Wafer bow and focus residual inferred from a focus map and a row of levelling tilts

1. The question and my premises

I have a focus map of one stepper field and the levelling tilts of a row of fields. From them I want the bow of the wafer, the defocus that this bow leaves in a field after levelling, and the uncertainty of both. The wafer has a diameter of 200 mm, and I call its radius R. The field is a static rectangle W by H, exposed all at once with one height setting and one tilt setting. For the data it is a square with W = H = 22 mm, but I keep W and H distinct while I derive the forward formulas.

I measure X and Y from the wafer centre and count heights positive toward the lens. I take the surface of the wafer, as it is held during exposure, to be

z(X, Y) = z₀ + αX + βY + (K/2)(X² + Y²).   (1)

This is what I mean by uniform curvature: the second derivative of z is K along every direction in the wafer plane. Positive K is a bowl that opens toward the lens, and α and β describe an overall wedge. I define the bow B as the height of the rim above the centre once the wedge is removed:

B = KR²/2.   (2)

I work in the small-slope limit, in which tilting the wafer subtracts a plane from z and leaves the lateral coordinates unchanged. Levelling subtracts, field by field, the plane that minimises the mean square of the remaining height, with equal weight on all parts of the field. Each field lies wholly on the wafer. Angle brackets ⟨ ⟩ denote the area average over a field.

I allow the surface of best focus of the lens to be a paraboloid too, with curvature C in the same sign convention. Its own least-squares plane over the field is the reference plane to which the wafer is levelled. The defocus d is the height of the wafer above the surface of best focus. The two unknowns that I am after are K and C.

2. The forward problem

For a field centred at (X₀, Y₀) I put x = X − X₀ and y = Y − Y₀, with |x| ≤ W/2 and |y| ≤ H/2. Equation (1) becomes

z = z(X₀, Y₀) + (α + KX₀)x + (β + KY₀)y + (K/2)(x² + y²).   (3)

The functions 1, x and y are mutually orthogonal over the rectangle, so each coefficient of the least-squares plane is a separate projection of z. The quadratic term is even in x and in y and adds nothing to the slopes, which are

t_x = ⟨xz⟩/⟨x²⟩ = α + KX₀,   t_y = ⟨yz⟩/⟨y²⟩ = β + KY₀.   (4)

With ⟨x²⟩ = W²/12 and ⟨y²⟩ = H²/12, the height of the plane at the field centre is ⟨z⟩ = z(X₀, Y₀) + K(W² + H²)/24. Subtracting the plane leaves the residual

r(x, y) = (K/2)[x² + y² − (W² + H²)/12].   (5)

Neither the wedge nor the position of the field appears in (5), so every field has the same residual.

The mean of r is zero. Its mean square is (K/2)² times the sum of the variances of x² and y², because x and y are independent under the area average. From ⟨x⁴⟩ = W⁴/80, the variance of x² is W⁴/80 − W⁴/144 = W⁴/180, and that of y² is H⁴/180. The rms residual of the wafer is therefore

σ_w = (|K|/2) √[(W⁴ + H⁴)/180].   (6)

The extremes of r lie at the centre, where r = −K(W² + H²)/24, and at the corners, where r = K(W² + H²)/12. The peak-to-valley residual is

P_w = |K|(W² + H²)/8.   (7)

The centre thus lies P_w/3 to one side of the plane and the corners lie 2P_w/3 to the other. No other plane gives a smaller range. A plane has the same value at the centre as its average over the four corners, so subtracting it cannot change the difference between the corner average and the centre, and that difference already has the magnitude P_w.

For the square field,

σ_w = |K|W²/√360,   P_w = |K|W²/4.   (8)

Their ratio is √360/4 = 4.74 whatever the curvature, so the pair contains one independent number, |K|.

The surface of best focus stands above the reference plane by the expression (5) with C in place of K. The defocus is the difference of the two:

d(x, y) = (G/2)[x² + y² − (W² + H²)/12],   G = K − C.   (9)

Its rms σ_d and its range P_d follow from (6) to (8) with G in place of K. Adding the same amount to K and to C leaves (9) unchanged, so a focus map by itself cannot separate wafer from lens. The tilts (4) contain K and do not contain C, which is why I need both sets of data.

3. The data

The readings below are made for the exercise and rounded as data are, to whole nanometres and whole microradians.

The focus map gives d after levelling at nine points x = ia, y = ja of one field, where i and j take the values −1, 0, 1 and a = 10 mm. The entries are in nm.

            i = −1    i = 0    i = +1
j = +1      131       27       143
j = 0       16        -89      23
j = −1      139       18       136

The tilt record gives the slope t_x of the fitted plane for seven abutting fields on a diameter, centred at X₀ = kW, Y₀ = 0. I call these readings t_k.

k = −3:   -118 µrad
k = −2:   -78 µrad
k = −1:   -33 µrad
k = 0:    14 µrad
k = +1:   55 µrad
k = +2:   102 µrad
k = +3:   143 µrad

The farthest corner of these fields is 77.8 mm from the wafer centre, so all seven lie on the wafer.

Each focus reading has a standard uncertainty s = 5 nm and each tilt reading has s_t = 2 µrad, rounding included. I model all these errors as independent, Gaussian and of zero mean, and I take W, a and R as free of error. I write u(·) for a standard uncertainty, and a number after ± is one standard uncertainty. I express curvatures in nm/mm², which is the same unit as µrad/mm and as km⁻¹.

4. How a reading error enters a fitted coefficient

Both fits have the same structure. Suppose that N readings v, each with an error e of variance s², are fitted by n patterns f that are mutually orthogonal over the sampled points. Setting the derivatives of the sum of squared residuals to zero gives the coefficient of each pattern separately, as c = Σfv/Σf². Its error is Σfe/Σf². Squaring this and averaging removes the products of different errors and leaves s²Σf²/(Σf²)², so

c = Σfv/Σf²,   u(c) = s/√(Σf²).   (10)

The covariance of two coefficients is proportional to the sum of the products of their patterns, which vanishes by orthogonality.

The residual sum of squares is Σv² less c²Σf² for each fitted pattern. I divide it by s² and call the quotient χ². If the model holds, the residual consists of noise in the N − n remaining orthogonal directions. Then χ² has the mean N − n and, for Gaussian errors, the standard deviation √[2(N − n)].

5. Inverting the focus map

I write the nine readings as

d_ij = m + b_x i + b_y j + bφ_ij + e_ij,   φ_ij = i² + j² − 4/3,   b = Ga²/2.   (11)

The free coefficients m, b_x and b_y take up the constant in (9) and any error in the height or tilt setting of this field. The pattern φ equals 2/3 at the four corner points, −1/3 at the four edge points and −4/3 at the centre. It sums to zero and is even in i and j, so the four patterns 1, i, j and φ are orthogonal. Their sums of squares are 9, 6, 6 and 4.

Let S_c be the sum of the corner readings, S_e the sum of the edge readings and d₀ the centre reading. Equation (10) gives b = (2S_c − S_e − 4d₀)/12 and u(b) = s/2, and hence

G = (2S_c − S_e − 4d₀)/(6a²),   u(G) = s/a².   (12)

Any plane added to the readings cancels from this combination. An error in the centre reading has twice the weight of an error at a corner and four times the weight of an error at an edge.

The table gives S_c = 549 nm and S_e = 84 nm, so b = 114.2 nm and

G = 2.283 ± 0.050 nm/mm².

The other coefficients are m = 60.4 nm, b_x = 2.7 nm and b_y = 1.3 nm. The fit leaves χ² = 4.6 for five degrees of freedom, within one standard deviation, √10, of the expected 5.

I can also test the premise that the curvature is the same in all directions. Unequal curvatures along x and y would appear in the pattern i² − j², and a twist would appear in the pattern ij. Both are orthogonal to each other and to the four patterns already used, and each has Σf² = 4. Their coefficients are -1.5 nm and 3.8 nm, each with the uncertainty s/2 = 2.5 nm. Both lie within two standard uncertainties of zero, and I keep the single curvature G.

6. Inverting the tilts

By (4) the tilt readings obey t_k = α + KWk + e_k. The patterns 1 and k are orthogonal because Σk = 0, and Σk² = 28. Equation (10) gives α as the mean of the readings, and

K = Σk t_k/(28W),   u(K) = s_t/(√28 W).   (13)

The wedge cancels from K, as does a constant offset of the tilt sensor. With Σk t_k = 1231 µrad I find α = 12.1 µrad and

K = 1.998 ± 0.017 nm/mm².

The sign is positive, so the wafer is a bowl that opens toward the lens, with a radius of curvature 1/K = 500 m. The straight line leaves χ² = 4.7 for five degrees of freedom, again within one standard deviation of 5. The tilts therefore give me no reason to let K vary along this diameter.

7. From the curvatures to bow and defocus

The estimates of K and G lie 116 and 46 standard uncertainties above zero, so I drop the absolute-value signs when I propagate errors. Equations (2) and (8) then make B, σ_w and P_w constant multiples of K, and an error δK changes them by

δB/B = δσ_w/σ_w = δP_w/P_w = δK/K.

The three results are fully correlated and share the relative uncertainty u(K)/K = 0.86 percent. In the same way σ_d and P_d share u(G)/G = 2.2 percent. In terms of the reading errors,

u(B) = s_t R²/(2√28 W),   u(σ_w) = s_t W/(√28 √360),   u(σ_d) = sW²/(a²√360).   (14)

For the wafer I obtain B = 9.99 ± 0.09 µm, σ_w = 51.0 ± 0.4 nm and P_w = 241.8 ± 2.1 nm. The part of the bow that survives levelling as a range within one field is P_w/B = W²/(2R²) = 2.42 percent. For wafer and lens together I obtain σ_d = 58.2 ± 1.3 nm and P_d = 276 ± 6 nm.

The lens curvature is the difference of two estimates drawn from independent data:

C = K − G,   u(C)² = u(K)² + u(G)².   (15)

This gives C = -0.285 ± 0.053 nm/mm². The surface of best focus curves away from the wafer and adds to the defocus. Had I ascribed the whole focus map to the wafer, I would have inferred a bow of GR²/2 = 11.4 µm.

Two consequences matter for a focus budget. First, the errors of K and C are correlated, since both contain the error of the tilt fit, and their covariance is u(K)². The variance of K − C, the sum of their variances less twice their covariance, is therefore u(C)² − u(K)² = u(G)², in agreement with (12).

Second, the wafer and lens residuals have the same shape over the field, so they combine as signed amplitudes. The lens alone has the rms |C|W²/√360 = 7.3 nm. Because K and C have opposite signs, σ_d is the plain sum of this and σ_w. Adding the two in quadrature would give 51.5 nm, which falls short of σ_d.

The wafer and lens contributions cross zero together and elsewhere have the same sign, so the defocus is the wafer residual enlarged by the factor G/K = 1.14. I plot both contributions and their sum d along the diagonal y = x of the levelled 22 mm square field, with K and C held at their fitted values. The sum runs from -92 nm at the centre to 184 nm at the corners.

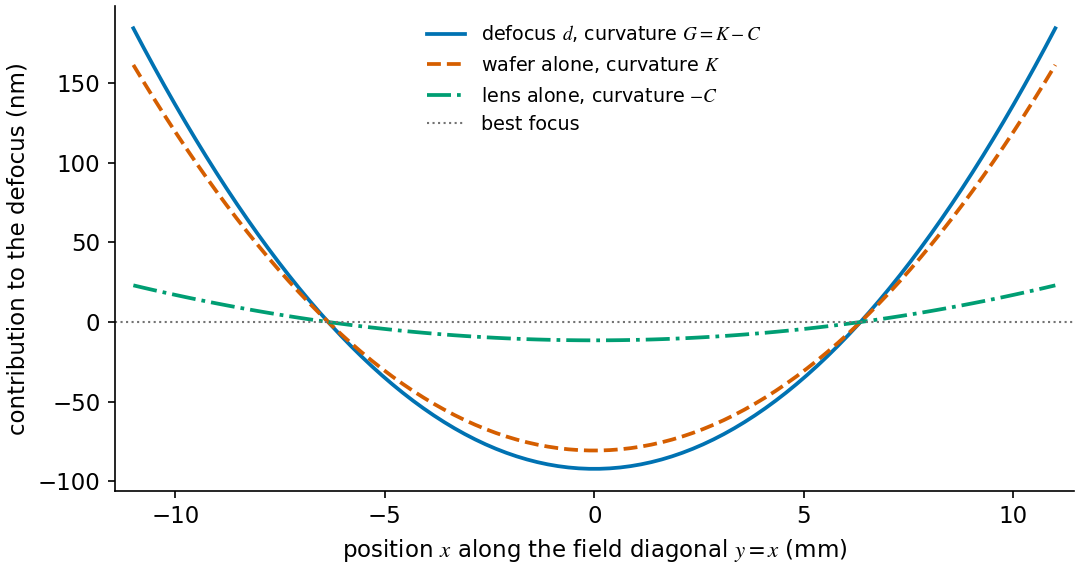

8. Errors common to a whole set of readings

Suppose that the focus scale has a gain 1 + ε and the tilt scale a gain 1 + η, with the reading errors added afterwards. A gain turns values that obey the model into other values that obey it. It adds nothing to the residuals, and χ² cannot reveal it. Since (12) and (13) are linear in the readings, the gains shift the estimates by

δG = εG,   δK = ηK,   δC = ηK − εG.

I take ε and η to be independent of each other and of the reading errors, with zero mean and an assumed standard deviation g = 1 percent. The total uncertainties U, evaluated at the fitted curvatures, are then

U(K)² = u(K)² + g²K²,   U(G)² = u(G)² + g²G²,   U(C)² = U(K)² + U(G)².   (16)

In this error model U(K) = 0.026 nm/mm², U(G) = 0.055 nm/mm² and U(C) = 0.061 nm/mm². For K the gain term is the larger of the two contributions, and for G the reading term is the larger. Averaging repeated independent readings lowers u and leaves the gain term unchanged, so it cannot bring the relative uncertainty of the bow below g.

The lens curvature still lies 4.7 total uncertainties from zero. To explain the two fitted values by gains with a flat image surface, I would need (1 + ε)/(1 + η) = G/K = 1.14.

9. Why I fit a curvature before I quote an rms

Equations (6) and (7) describe the whole field, and nine points weight the field differently. Removing a plane from noise-free readings leaves bφ, whose rms over the nine points is √(4b²/9) = |G|a²/3 and whose range is 2|b| = |G|a². Dividing by the field values from (8), I find that the nine-point rms is 2√10 a²/W² = 1.31 times σ_d, while the nine-point range is 4a²/W² = 0.826 times P_d. On this grid the first is too large and the second too small, even without noise.

Noise adds 6s²/9 to the expected mean square, because six of the nine noise directions survive the removal of a plane. For my readings the nine-point rms about the fitted plane is √[(4b² + s²χ²)/9] = 76.2 nm. Inserted into (8) as though it were σ_w, it would give a bow of 14.9 µm, with the sampling factor, the lens curvature and the noise all counted as wafer shape.

10. What the residual does to the linewidth

I model the linewidth at fixed dose as L = L₀ + qd², with an assumed coefficient q = −200 nm/µm², and I take the field to be levelled without setting error. With ξ = 2x/W, ζ = 2y/W and p(ξ) = (3ξ² − 1)/2, equation (9) for the square field reads

d = A[p(ξ) + p(ζ)],   A = GW²/12.

Averaging over the interval from −1 to 1 gives ⟨p⟩ = 0, ⟨p²⟩ = 1/5 and ⟨p⁴⟩ = 3/35. Cross terms that contain a first power of p drop out, so

⟨d²⟩ = (2/5)A² = σ_d²,   ⟨d⁴⟩ = (6/35 + 6/25)A⁴ = (18/7)σ_d⁴.   (17)

The variance of d² is thus (11/7)σ_d⁴. The mean shift of the linewidth and its rms spread within the field are

⟨L⟩ − L₀ = qσ_d²,   σ_L = √(11/7) |q|σ_d².   (18)

For this model the mean shift is -0.68 nm and the spread is 0.85 nm. At the corners p(ξ) = p(ζ) = 1, and the shift there is 10qσ_d² = -6.8 nm. A dose correction, modelled as adding one constant to L across the field, can remove the mean shift and leaves σ_L unchanged.

Since σ_L is proportional to G², its relative uncertainty at fixed q is, to first order, 2U(G)/G = 4.8 percent. The tilt data do not enter this figure. They serve to assign the spread to its causes: with the same wafer and a flat image surface it would fall by the factor (K/G)² to 0.65 nm.

11. Result

My premises were small slopes, a wafer of one curvature out to its rim, a paraboloidal image surface, levelling by the equally weighted least-squares plane, independent reading errors and the assumed gain uncertainty. Under them the data give a bow of 9.99 ± 0.13 µm. In each 22 mm square field this bow leaves an rms defocus of 51.0 ± 0.7 nm and a peak-to-valley defocus of 242 ± 3 nm. The inferred image curvature of -0.28 ± 0.06 nm/mm² raises these to 58.2 ± 1.4 nm rms and 276 ± 7 nm peak to valley.